Dear colleague,

A compressed elastic film on a thin viscous layer can lower its energy by wrinkling, but for a wrinkle to grow, liquid has to flow from its troughs to its crests. I derive here the growth rate at each wavenumber, the wavenumber that grows fastest, and the corrections for finite depth and for tangential motion. At the end I put in numbers for a model metal film on a polystyrene melt.

1. Premises and conventions

A rigid, flat substrate fills z < 0. On it lies a liquid layer of undisturbed depth H, and on the liquid a film of thickness h. Both are unbounded along x and y. The upward deflection of the film is w, so the local depth of the liquid is H + w. I begin with straight ridges parallel to y, for which w depends on x and the time t and is periodic in x with zero mean. A prime denotes ∂/∂x, k is the wavenumber, and λ = 2π/k is the wavelength. Pressures are measured from the uniform pressure above the film. The premises are these.

(a) The film is a homogeneous, isotropic, linearly elastic plate with Young's modulus E and Poisson's ratio ν. Its normals stay straight and perpendicular to its midplane, the normal stress across its thickness is omitted, and the square of the slope is kept in the strain. This is the von Kármán plate, which I use for kh ≪ 1.

(b) When flat, the film carries a uniform, equal biaxial compressive stress of magnitude σ ≪ E. The force per unit length of a cut is F = σh, counted positive in compression.

(c) The liquid is incompressible and Newtonian, with constant viscosity η, and it sticks to the substrate and to the film. The model contains no inertia, gravity, surface stress or long-range force across the layer.

(d) The film meets the liquid as a sheet: the forces of the liquid act on the midplane, and the top of the liquid moves with that plane. The midplane has no tangential motion.

(e) The layer is thin compared with the wavelength: kH ≪ 1.

(f) The deflection is small, and the equations of motion are linearised in w.

2. The pressure that holds the film in a given shape

Ridges parallel to y leave the strain along y unchanged. With no normal stress across the thickness, Hooke's law then says that an added strain e along x produces an added stress Ēe, where Ē = E/(1 − ν²). The total stress along x is −σ + Ēe. Integrating it over the strain gives the energy per unit volume, measured from the flat state, as −σe + Ēe²/2.

The strain has two parts. An element dx of the midplane, whose ends move vertically, acquires the length dx √(1 + w′²), which is a strain w′²/2 to second order. A fibre at height ζ above the midplane is also displaced along x by −ζw′ as the normal tilts, which adds the strain −ζw″. Hence

e = w′²/2 − ζw″.

Insert this in the energy density and integrate over ζ from −h/2 to h/2. The terms odd in ζ vanish, and the integral of ζ² is h³/12. To second order in w, the energy of one period, per unit length along y, is

W = ∫ (D w″²/2 − F w′²/2) dx,   D = Ēh³/12.   (1)

The first term is the cost of bending, with D the bending stiffness. The second is the energy released as the compressed film lengthens.

Now change w by a small periodic δw. I integrate the bending term by parts twice and the compression term once; the boundary terms cancel by periodicity. The result is

δW = ∫ (D ∂⁴w/∂x⁴ + F w″) δw dx.

The film has no inertia, so by the principle of virtual work δW equals the work ∫ p δw dx done by the upward load p of the liquid. The shear traction of the liquid does no work, by premise (d). Since δw is arbitrary,

p = D ∂⁴w/∂x⁴ + F w″.   (2)

For a single wave w = A cos kx this becomes

p = −k²(F − Dk²) A cos kx.   (3)

When F > Dk², the load is negative under the crests and positive under the troughs.

3. The flow in the layer

Let u and v be the velocities of the liquid along x and z. By premise (c) they obey the Stokes equations and the condition of incompressibility:

∂p/∂x = η(∂²u/∂x² + ∂²u/∂z²),
∂p/∂z = η(∂²v/∂x² + ∂²v/∂z²),
∂u/∂x + ∂v/∂z = 0.   (4)

The velocities are themselves of first order in w. Moving the upper boundary condition from z = H + w to z = H therefore changes them at second order, which premise (f) drops. The conditions are

u = v = 0 at z = 0;   u = 0 and v = ∂w/∂t at z = H.   (5)

I have used the same letter p for the pressure of the liquid and for the load on the film, and this needs a reason. The upward load is the pressure minus the viscous normal stress 2η ∂v/∂z. Along the top u = 0, so ∂u/∂x = 0 there, and incompressibility gives ∂v/∂z = 0. The load is thus the pressure at z = H.

Premise (e) simplifies (4). A derivative along x is of order k and a derivative along z is of order 1/H, so incompressibility makes v of order kHu. In the first equation, ∂²u/∂x² is smaller than ∂²u/∂z² by a factor of order (kH)², and the pressure is of order ηu/(kH²). By the second equation, the pressure changes across the depth by an amount of order ηv/H, that is ηku, which is again (kH)² times the pressure itself. To leading order in kH, then, p is independent of z, and

η ∂²u/∂z² = p′.

This is the lubrication equation. Integrating twice in z, with u = 0 at both walls, gives the parabolic profile

u = p′ z(z − H)/(2η).

The integral of z(z − H) from 0 to H is −H³/6, so the volume flux per unit length along y is

Q = ∫ u dz = −H³p′/(12η).   (6)

Finally, integrate the condition of incompressibility over the depth. It gives Q′ + v(H) − v(0) = 0, and with (5) and (6),

∂w/∂t = −Q′ = H³p″/(12η).   (7)

4. The growth rate

Substituting (2) in (7) leaves one equation for the deflection:

∂w/∂t = [H³/(12η)] (D ∂⁶w/∂x⁶ + F ∂⁴w/∂x⁴).   (8)

Take w = A(t) cos kx. The fourth derivative multiplies the wave by k⁴ and the sixth by −k⁶. Hence dA/dt = sA, the amplitude varies as exp(st), and the growth rate is

s(k) = H³k⁴(F − Dk²)/(12η).   (9)

The rate is real, so the wave grows or decays without travelling. For F ≤ 0 every wave decays. For F > 0 the waves with 0 < k < k₀ grow and those with k > k₀ decay, where

k₀ = √(F/D).   (10)

The viscosity and the depth are absent from (10): they set the speed of growth, while the film determines which waves grow.

You can check the sign and the factor 12 through the energy balance. By (2) and (7), and one integration by parts,

dW/dt = ∫ p (∂w/∂t) dx = −[H³/(12η)] ∫ p′² dx.

The viscous dissipation per unit area is the integral of η(∂u/∂z)² over the depth. With ∂u/∂z = p′(2z − H)/(2η), that integral is H³p′²/(12η). The film therefore loses energy at the rate at which the liquid dissipates it.

The restriction to straight ridges can now be lifted. A general small deflection is a sum of Fourier components, and in a linear problem with uniform coefficients these evolve independently. The film, its prestress and the liquid are isotropic in the plane, so for each component I may turn the x axis along its wavevector. Equation (9) thus holds for every direction, with k the magnitude of the wavevector.

5. The fastest mode

From here on F > 0. Differentiating (9) gives

ds/dk = H³k³(2F − 3Dk²)/(6η).

This is positive for small k and changes sign once, at the wavenumber kₘ given by

kₘ² = 2F/(3D).   (11)

There F − Dkₘ² = F/3 and kₘ⁴ = 4F²/(9D²), so the largest rate is

sₘ = [H³/(12η)] × [4F²/(9D²)] × (F/3) = H³F³/(81ηD²).   (12)

Equations (11) and (12) are the selection rule. The fastest wavelength λₘ = 2π/kₘ is √(3/2) times the neutral wavelength λ₀ = 2π/k₀.

The selected wave differs from the wave of lowest energy at a given amplitude. By (1), the mean energy per unit area of a wave is −k²(F − Dk²)A²/4, which at fixed A is lowest at k² = F/(2D). The rate (9) is the driving factor k²(F − Dk²) multiplied by the mobility H³k²/(12η) from (7). The mobility increases with k, and it moves the maximum from F/(2D) up to 2F/(3D).

To express the result through the quantities you control, define the strain ε = σ/Ē. Then F = Ēhε and F/D = 12ε/h², so that kₘ² = 8ε/h² and

λₘ = πh/√(2ε),   sₘ = (16/9)(Ē/η)(H/h)³ε³.   (13)

At fixed stress the wavelength is proportional to the film thickness and independent of H and η. Doubling the depth of the liquid, or the stress, multiplies the largest rate by eight.

You can also read these relations backwards. Equation (11) gives F = 3Dkₘ²/2, and putting this in (12) gives sₘ = H³Dkₘ⁶/(24η). Therefore

σ = π²Ēh²/(2λₘ²),   η = H³Dkₘ⁶/(24sₘ).

If you know Ē, h and H, the wavelength of fastest growth gives you the stress, and its rate then gives you the viscosity.

6. How sharp the selection is

Put κ = k/kₘ. Dividing (9) by (12) removes every parameter:

s/sₘ = κ⁴(3 − 2κ²) = 1 − (1 − κ²)²(1 + 2κ²).   (14)

Multiplying out the last expression confirms the second equality. Near the maximum write κ = 1 + δ. Then (1 − κ²)² ≈ 4δ² and 1 + 2κ² ≈ 3, so s/sₘ ≈ 1 − 12δ².

Suppose that the initial roughness has the same mean square amplitude at all the wavevectors concerned. Each mean square amplitude is multiplied by exp(2st), so the spectrum develops a ring of radius kₘ in the plane of wavevectors. Let N = sₘt, so that the fastest amplitude has grown by the factor exp(N). By (14), the spectrum is at half its peak height where

(1 − κ²)²(1 + 2κ²) = (ln 2)/(2N).   (15)

For large N the two roots lie near κ = 1, the left side is 12δ², and δ = ±√[(ln 2)/(24N)]. The full width of the ring at half height is then

Δk/kₘ ≈ √[(ln 2)/(6N)].   (16)

The band narrows as the inverse square root of the elapsed time.

7. The correction for finite depth

To find what premise (e) leaves out, I solve (4) and (5) at arbitrary q = kH, keeping the other premises. I call the corrected rate r and keep s for the expression (9). Put ξ = kz, and let φ₁, φ₂, φ₃, φ₄ be the successive derivatives of a function φ(ξ). The velocities

v = Cφ cos kx,   u = −Cφ₁ sin kx,

with C proportional to exp(rt), satisfy incompressibility. The first Stokes equation gives p = ηkC(φ₃ − φ₁) cos kx, and the second then requires φ₄ − 2φ₂ + φ = 0.

The solutions are combinations of sinh ξ, cosh ξ, ξ sinh ξ and ξ cosh ξ. The conditions φ = φ₁ = 0 at the substrate leave the two combinations sinh ξ − ξ cosh ξ and ξ sinh ξ. The condition φ₁ = 0 at ξ = q fixes their ratio:

φ = (sinh q + q cosh q)(sinh ξ − ξ cosh ξ) + (q sinh q) ξ sinh ξ.

At the top this gives φ = sinh²q − q² and φ₃ − φ₁ = −2(sinh q cosh q + q). The condition v = ∂w/∂t fixes C = rA/(sinh²q − q²). Equating the pressure at the top to (3), I obtain

r = sG(q),   G(q) = 6(sinh²q − q²)/[q³(sinh q cosh q + q)].   (17)

For small q, the bracket in the numerator is (q⁴/3)(1 + 2q²/15 + …), and sinh q cosh q + q is 2q(1 + q²/3 + …). Hence G = 1 − q²/5 + …, and (9) is recovered as q tends to zero.

A small correction factor of the form 1 + cκ² turns (14) into 1 − 12δ² + c(1 + 2δ) near the peak. To first order in c, it moves the maximum to δ = c/12 and multiplies the largest rate by 1 + c. Here c = −(kₘH)²/5, so finite depth lowers the largest rate by the fraction (kₘH)²/5 and lengthens the selected wavelength by the fraction (kₘH)²/60.

Compared with the lubrication rate (14), the finite-depth rate (17) has a lower peak at a slightly smaller wavenumber, but it changes sign at the same k₀. The figure shows both against κ, each in units of the sₘ that (12) gives for its depth, for kₘH = 1, for kₘH = 2 and for the model film of section 10, which has kₘH = 0.334. For the model film you can barely tell the two rates apart, and even at kₘH = 2, where the peak has fallen to less than half, its position has moved little.

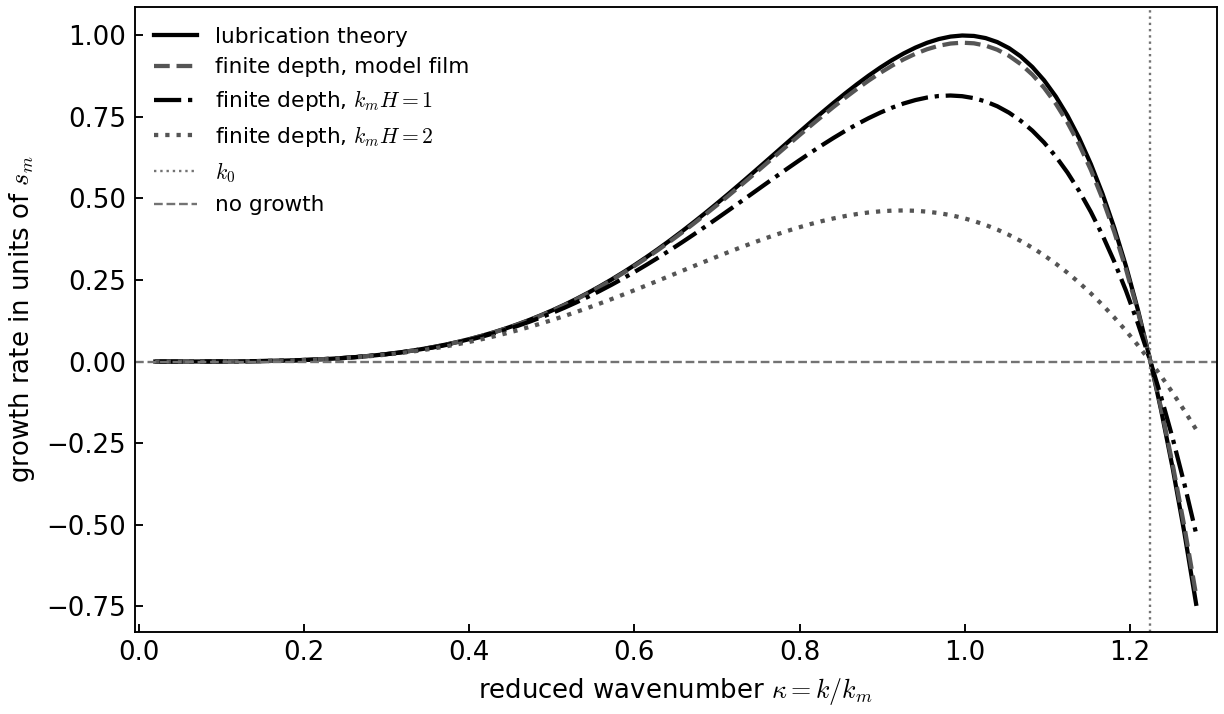

8. The correction for tangential motion

Now I return to lubrication flow and relax premise (d). Let the midplane move along x by X(x, t), and let the liquid act on the underside of the film, at ζ = −h/2. The underside is displaced by X + hw′/2, and I call its velocity U. This adds Uz/H to the velocity profile. The flux and the shear stress τ = η ∂u/∂z at the top become

Q = −H³p′/(12η) + UH/2,   τ = Hp′/2 + ηU/H.

The strain e gains the term X′, which adds ∫ SX′²/2 dx to (1) at second order, with the stretching stiffness S = Ēh. The liquid pulls on the underside with the traction −τ, so its virtual work gains the term −∫ τ(δX + hδw′/2) dx. Varying X and w separately gives

SX″ = τ,   D ∂⁴w/∂x⁴ + Fw″ = p + hτ′/2.

Take w and p proportional to cos kx, with amplitudes A and P. Take X, τ and U proportional to sin kx, with amplitudes B, T and V. If all vary as exp(rt), the definition of U, the two balances of the film, the shear stress and the conservation of volume read

V = r(B − hkA/2),
T = −Sk²B,
−k²(F − Dk²)A = P + hkT/2,
T = −HkP/2 + ηV/H,
rA = −H³k²P/(12η) − kHV/2.

Define θ by V = −2rAθ/(kH), and put β = ηr/(SHk²) and γ = k²hH/4. The fifth equation gives P = −12ηrA(1 − θ)/(H³k²). The fourth then gives T = 6ηrA(1 − 4θ/3)/(H²k). The first two give θ = 3β(1 − 4θ/3) + γ, that is θ = (3β + γ)/(1 + 4β). The third becomes s/r = 1 − θ − γ(1 − 4θ/3), and eliminating θ leaves

r/s = (1 + 4β)/(1 + β − 2γ + 4γ²/3).   (18)

On the branch where β and γ are small, r/s ≈ 1 + 3β + 2γ, and to this order I may replace r by s in β. At the fastest mode, (11) and (12) then give

3β = (kₘH)²ε/12,   2γ = kₘ²hH/2.

The first term comes from the sliding of the midplane. The second comes from the tilt of the normals and the moment of the shear traction; it has the form cκ², so it shortens the selected wavelength by the fraction kₘ²hH/24. Both terms are small when ε, kₘh and kₘH are small. For the fastest mode, premises (a), (b) and (e) thus justify the use of (d).

9. The range of the linear theory

A wave of amplitude A adds the mean strain k²A²/4 along x, the average of w′²/2. It thereby lowers the mean compressive force along x by Sk²A²/4. As a fraction of F this is k²A²/(4ε), which equals 2A²/h² at the fastest mode. Treating F as constant therefore requires 2A²/h² ≪ 1, and replacing the local depth by H requires A ≪ H. These two conditions make premise (f) definite. Premises (a) and (e), applied to the fastest mode, read √(8ε) ≪ 1 and (H/h)√(8ε) ≪ 1.

10. A metal film on a polystyrene melt

Take a film of a wiring metal, of thickness h = 30 nm, on a polystyrene melt of depth H = 100 nm, carried by a rigid wafer. For the film I assume E = 70 GPa, ν = 0.35 and a compressive stress σ = 100 MPa. I model the melt as a Newtonian liquid with an assumed viscosity η = 10⁶ Pa s. These are round parameters of a model, and the results below are the model's.

The plate modulus is Ē = 79.8 GPa and the strain is ε = 0.00125. The compressive force is F = 3 N/m and the bending stiffness is D = 1.79 × 10⁻¹³ J. By (10), waves longer than λ₀ = 1.54 μm grow. By (11) and (12), the fastest has

kₘ = 3.34 μm⁻¹,   λₘ = 1.88 μm,   sₘ = 0.0103 s⁻¹,

and its amplitude grows with the time constant 1/sₘ = 96.6 s.

The expansion parameters are kₘh = 0.100 and kₘH = 0.334. Finite depth, by (17), lowers the rate at kₘ by 2.2 percent; to first order it lengthens the selected wavelength by 0.19 percent. Tangential motion, by (18), raises the rate at kₘ by 1.7 percent; to first order it shortens the wavelength by 0.14 percent. Its two parts are 2γ = 0.017 and 3β = 1.2 × 10⁻⁵. Each of the two corrections changes the rate by less than 3 percent and the wavelength by less than 1 percent.

Finally, assume that the fastest wave starts with an amplitude of 0.1 nm, and follow it until it reaches A = 3 nm. At that amplitude 2A²/h² = 0.020 and A/H = 0.030. The growth corresponds to N = 3.40 and takes t = N/sₘ = 329 s. For an initially flat spectrum, the roots of (15) give a relative width Δk/kₘ = 0.188, where the large-N form (16) gives 0.184. At that time you would find, in this model, a ring in the spectrum that peaks at the wavelength 1.88 μm and falls to half its height at 1.74 μm and 2.10 μm.